# Spin pairing and the double zigzag of 4f ionisation energies

**Conventions.** The configuration $l^n$ has $n$ electrons in one shell of orbital quantum number $l$. A barycentre is a mean energy in which each term counts with its number of states, $(2S+1)(2L+1)$. Spin operators are in units of $\hbar$. Upper indices on $F^k$, $E^1$ and $E^3$ are labels and not powers. Configuration mixing is left out, and spin–orbit coupling enters in Problem 5.

## Problem 1. The barycentre of all terms of spin S

Show that the terms of spin $S$ in $l^n$ have their barycentre at
$$E_S-E_{av}=D\,[\langle S(S+1)\rangle-S(S+1)],\qquad \langle S(S+1)\rangle=\frac{3n(4l+2-n)}{4(4l+1)},$$
where $E_{av}$ is the barycentre of the whole configuration and $2D$ is the distance from the triplet to the singlet barycentre of $l^2$.

**Solution.** Apply the same unitary rotation $U$ of the $2l+1$ orbitals to every electron. The space of all states of spin $S$ is mapped onto itself, so the mean of the repulsion over this space is unchanged if the repulsion is first averaged over all $U$.

The averaged pair interaction commutes with every $U\otimes U$. The symmetric orbital pair functions form one irreducible space of these rotations, and the antisymmetric ones form another. By Schur's lemma the averaged interaction is a constant on each: $A_s$ on the symmetric space, which the Pauli principle joins to a spin singlet, and $A_t$ on the antisymmetric space, which it joins to a triplet.

The triplet projector is $\tfrac34+\mathbf s_i\cdot\mathbf s_j$ and the singlet projector is $\tfrac14-\mathbf s_i\cdot\mathbf s_j$. With $A_s-A_t=2D$,
$$\bar V_{ij}=\frac{3A_t+A_s}{4}-2D\,\mathbf s_i\cdot\mathbf s_j .$$
Summing over pairs with $2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=S(S+1)-\tfrac34 n$ gives
$$E_S=\text{const}(n)-D\,S(S+1).$$
The mean over all states of $l^n$ has the same constant, and subtraction gives the first formula.

For the mean of $S(S+1)$, note that each pair of spin-orbitals occurs equally often among the determinants of $l^n$. The pair mean is therefore that of $l^2$, which has $3l(2l+1)$ triplet states with $\mathbf s_1\cdot\mathbf s_2=\tfrac14$ and $(l+1)(2l+1)$ singlet states with $-\tfrac34$:
$$\langle\mathbf s_1\cdot\mathbf s_2\rangle=\frac{3l-3(l+1)}{4(4l+1)}=-\frac{3}{4(4l+1)} .$$
Hence
$$\langle S(S+1)\rangle=\frac{3n}{4}-\frac{3n(n-1)}{4(4l+1)}=\frac{3n(4l+2-n)}{4(4l+1)} .$$

## Problem 2. The spin-pairing parameter of the f shell

Racah's parameters can be fixed by three terms of $f^2$:
$$9E^1=E({}^1S)-E({}^3F),\qquad 9E^3=E({}^3F)-E({}^3H).$$
Show that $D=\tfrac98E^1$, and find $E({}^3P)$.

**Solution.** Let $F^k$ be the Slater integrals, and let $w_k$ be the square of the $3j$ symbol with upper row $(3,k,3)$ and lower row $(0,0,0)$. The terms of $f^2$ lie at
$$E(L)=(-1)^L\,49\sum_{k=0,2,4,6}F^k w_k\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}.$$
Write $Y=F^2w_2+F^4w_4+F^6w_6$. For $L=0$ the $6j$ symbol is $\tfrac17$ for each $k$. For $L=3$ it is $-\tfrac17$ at $k=0$ and $\tfrac1{42}$ at $k=2,4,6$. With $w_0=\tfrac17$,
$$E({}^1S)=F^0+7Y,\qquad E({}^3F)=F^0-\tfrac76Y .$$

The barycentres follow from traces. Over all ordered pairs of orbitals the direct integrals sum to $49F^0$ and the exchange integrals to $7F^0+49Y$. The symmetric space has 28 dimensions and takes half the sum of the two. The antisymmetric space has 21 dimensions and takes half their difference:
$$A_s=F^0+\tfrac78Y,\qquad A_t=F^0-\tfrac76Y .$$
Thus $2D=A_s-A_t=\tfrac{49}{24}Y$, while $9E^1=\tfrac{49}{6}Y$. Division gives
$$D=\tfrac98E^1 .$$

The term ${}^3F$ lies exactly at the triplet barycentre $A_t$. The other two triplets must balance, $3[E({}^3P)-A_t]+11[E({}^3H)-A_t]=0$. Since ${}^3H$ lies at $A_t-9E^3$, the term ${}^3P$ lies at $A_t+33E^3$.

## Problem 3. Spin pairing in the ionisation energy

Take the highest spin for each $f^n$. Find the spin-pairing part of $I(n)=E(f^{n-1})-E(f^n)$, with the same $D$ in both configurations.

**Solution.** For $n\le7$ the highest spin is $S=n/2$, and Problem 1 with $l=3$ gives
$$\frac{E_S-E_{av}}{D}=\frac{3n(14-n)}{52}-\frac{n(n+2)}{4}=-\frac{4}{13}n(n-1).$$
For $n\ge7$ it is $S=(14-n)/2$, and the same substitution gives
$$\frac{E_S-E_{av}}{D}=-\frac{4}{13}n(n-1)+8(n-7).$$
Each electron after the seventh thus adds $8D$ to the expression that holds in the first half. The differences are
$$I_{sp}(n)=\frac{8}{13}(n-1)D\quad(n\le7),\qquad I_{sp}(n)=\frac{8}{13}(n-1)D-8D\quad(n\ge8).$$

These are two parallel lines, and $8D$ is their vertical offset at equal $n$. The step between the neighbours $n=7$ and $n=8$ is smaller, because the line rises by $\tfrac8{13}D$ from one to the next:
$$I_{sp}(7)-I_{sp}(8)=8D-\tfrac{8}{13}D=\tfrac{96}{13}D .$$

## Problem 4. The orbital correction

The ground term has the highest $S$ and, among those terms, the highest $L$ (Hund's first two rules). Find its distance from the barycentre of the terms of highest spin, in units of $E^3$.

**Solution.** Let $v(m,m')$ be the interaction of two f electrons of parallel spin, measured from $A_t$. By Problem 2 it is an average of $33E^3$ (P), $0$ (F) and $-9E^3$ (H), weighted by the content of the pair state.

*Two electrons.* The state $(3,2)$ has $M_L=5$ and is pure H. The distance is $-9E^3$.

*Three electrons.* The ground term contains the determinant $(3,2,1)$.

- The pair $(3,1)$ has $M_L=4$ and is also pure H, so $v(3,1)=-9E^3$.
- Lowering this H state gives $\sqrt6\,(2,1)+\sqrt{12}\,(3,0)$. The pair $(2,1)$ therefore has an H content of $6/18=\tfrac13$. The rest is F, so $v(2,1)=-3E^3$.

The sum is $-9-9-3=-21$ in units of $E^3$.

*Four to seven electrons.* A filled set of seven parallel-spin orbitals is spherical, so $\sum_{m'}v(m,m')$ is the same for each $m$. The trace of $v$ vanishes, so this sum is zero. Split the seven orbitals into an occupied set and its complement, with internal pair sums $P$ and $P'$ and mutual interaction $X$. Then $2P+X=0$ and $2P'+X=0$, hence $P=P'$. The distance for $n$ electrons equals that for $7-n$.

*Second half.* The filled spin-up set acts equally on every spin-down orbital, so the distances for $n=1$ to $7$ repeat for $n+7$.

For $n=0,1,\dots,7$ the distances are $0,0,-9,-21,-21,-9,0,0$ in units of $E^3$. Their contributions to $I(n)$ for $n=1,\dots,7$ are
$$0,\;9,\;12,\;0,\;-12,\;-9,\;0 ,$$
and the same sequence holds for $n=8,\dots,14$.

## Problem 5. The spin–orbit correction

Add $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ to first order within the ground term.

**Solution.** Within one term the operator acts as $\lambda\,\mathbf L\cdot\mathbf S$. Evaluate both forms in the determinant with $M_L=L$ and $M_S=S$.

- For $n<7$ all spins are up, so $\tfrac12\zeta L=\lambda LS$ and $\lambda=\zeta/(2S)$. The lowest level has $J=L-S$, where $\mathbf L\cdot\mathbf S=-S(L+1)$. The shift is $-\tfrac12(L+1)\zeta$.
- For $7<n<14$ the filled spin-up set contributes zero and the spin-down electrons carry $L$, so $\lambda=-\zeta/(2S)$. The lowest level has $J=L+S$, where $\mathbf L\cdot\mathbf S=LS$. The shift is $-\tfrac12L\zeta$.
- For $n=0,7,14$ the shift is zero, since $L=0$.

The values of $L$ for $n=1,\dots,6$ are $3,5,6,6,5,3$, and they repeat for $n=8,\dots,13$. Differences of the shifts give the $\zeta$ column of the table in Problem 6. For the two ions next to the half-filled shell,
$$I_{so}(7)=-2\zeta,\qquad I_{so}(8)=+\tfrac32\zeta .$$

## Problem 6. The double zigzag

Let the barycentre part of the ionisation energy rise linearly along the series, $W+(n-1)G$, and let $D$, $E^3$, $\zeta$ and $G$ be the same for all ions. Assemble $I(n)$ and find the condition for a dip inside each half of the series.

**Solution.** With $a_n$ and $b_n$ for the coefficients from Problems 4 and 5,
$$I(n)=W+(n-1)\left(G+\tfrac{8}{13}D\right)-8D\,\theta_n+a_nE^3+b_n\zeta ,$$
where $\theta_n=0$ for $n\le7$ and $\theta_n=1$ for $n\ge8$.

For numbers, take a model series with assumed parameters $E^1=$ 0.7 eV, $E^3=$ 0.07 eV, $\zeta=$ 0.2 eV and $G=$ 0.3 eV. Then $D=\tfrac98E^1=$ 0.787 eV. The trivalent ions are assigned $4f^n$, from $n=1$ for Ce³⁺ to $n=14$ for Lu³⁺.

| $n$ | Ion | $a_n$ | $b_n$ | $I(n)-W$ (eV) |
|---|---|---|---|---|
| 1 | Ce³⁺ | 0 | 2 | 0.40 |
| 2 | Pr³⁺ | 9 | 1 | 1.61 |
| 3 | Nd³⁺ | 12 | 1/2 | 2.51 |
| 4 | Pm³⁺ | 0 | 0 | 2.35 |
| 5 | Sm³⁺ | −12 | −1/2 | 2.20 |
| 6 | Eu³⁺ | −9 | −1 | 3.09 |
| 7 | Gd³⁺ | 0 | −2 | 4.31 |
| 8 | Tb³⁺ | 0 | 3/2 | -0.51 |
| 9 | Dy³⁺ | 9 | 1 | 0.81 |
| 10 | Ho³⁺ | 12 | 1/2 | 1.70 |
| 11 | Er³⁺ | 0 | 0 | 1.55 |
| 12 | Tm³⁺ | −12 | −1/2 | 1.39 |
| 13 | Yb³⁺ | −9 | −1 | 2.29 |
| 14 | Lu³⁺ | 0 | −3/2 | 3.60 |

In the middle of each half, from $n=3$ to 4 and 4 to 5, and again from 10 to 11 and 11 to 12, the change per step is
$$G+\tfrac{8}{13}D-12E^3-\tfrac12\zeta .$$
The energy falls there if $G+\tfrac8{13}D<12E^3+\tfrac12\zeta$. In the model the left side is 0.785 eV and the right side is 0.940 eV, so the condition is met. Each half rises, dips and rises again, and the large drop from $n=7$ to $n=8$ separates the two halves. This is the double zigzag.

The number $n$ of 4f electrons runs from 1 to 14 in the plot of $I(n)-W$, with $E^1=$ 0.7 eV, $E^3=$ 0.07 eV, $\zeta=$ 0.2 eV and $G=$ 0.3 eV held fixed. The two parallel lines leave out the $E^3$ and $\zeta$ terms and lie $8D=$ 6.30 eV apart. The points of the full model zigzag about the upper line up to $n=7$ and about the lower line from $n=8$ on.

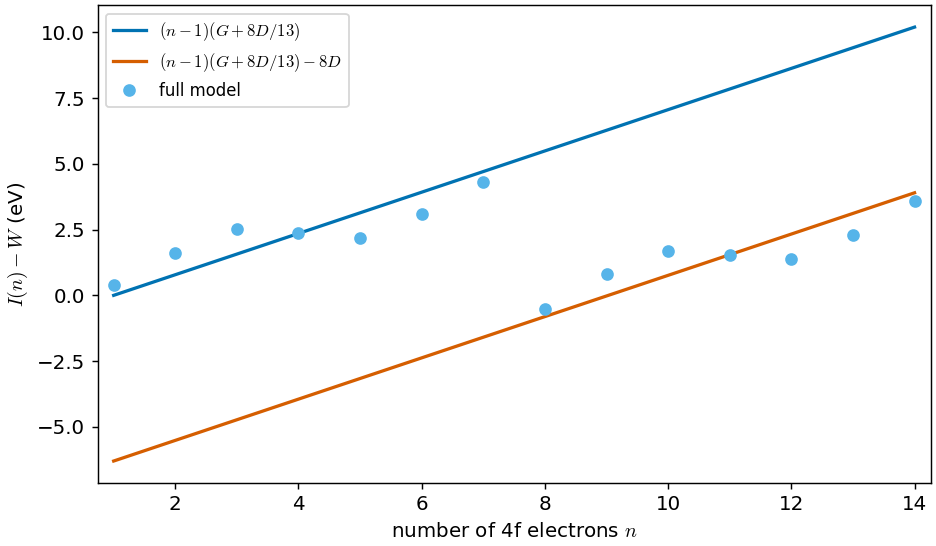

## Problem 7. Gd³⁺ and Tb³⁺ in a model gate oxide

A model gate oxide holds Gd³⁺ and Tb³⁺ on equivalent cation sites. Compare the removal of one 4f electron at fixed atomic positions:
$$\mathrm{Gd}^{3+}(4f^7)\to 4f^6,\qquad \mathrm{Tb}^{3+}(4f^8)\to 4f^7 .$$
The host is assumed to shift both ionisation energies equally, and the parameters are those of Problem 6. The Gd 4f level is assumed to lie 3 eV below the valence band edge. Where does the Tb 4f level lie?

**Solution.** The common host shift and $W$ cancel in the difference:
$$I(7)-I(8)=8D-\left(G+\tfrac{8}{13}D\right)-\tfrac72\zeta=\tfrac{96}{13}D-G-\tfrac72\zeta .$$
There is no $E^3$ term, since $a_7=a_8=0$. The contributions are:

| Contribution | Energy (eV) |
|---|---|
| Offset of the two lines, $8D$ | 6.30 |
| Rise along the line, $-(G+\tfrac8{13}D)$ | -0.78 |
| Spin–orbit coupling, $-\tfrac72\zeta$ | -0.70 |
| $I(7)-I(8)$ | 4.82 |

A 4f level lies higher in the band diagram when less energy is needed to remove its electron. The Tb level is therefore 4.82 eV above the Gd level. Relative to the valence band edge it lies at
$$E_{\mathrm{Tb}}-E_v=[I(7)-I(8)]-(E_v-E_{\mathrm{Gd}}),$$
which is 1.82 eV above the edge.

In this model a hole at the valence band edge lowers its energy by 1.82 eV when it moves to Tb³⁺ at fixed atomic positions. Moving it to Gd³⁺ costs 3 eV. One added 4f electron turns a filled level below the band edge into a hole trap in the gap, and the spin-pairing offset $8D=9E^1$ supplies the change of sign: without it, the Tb level would lie below the Gd level.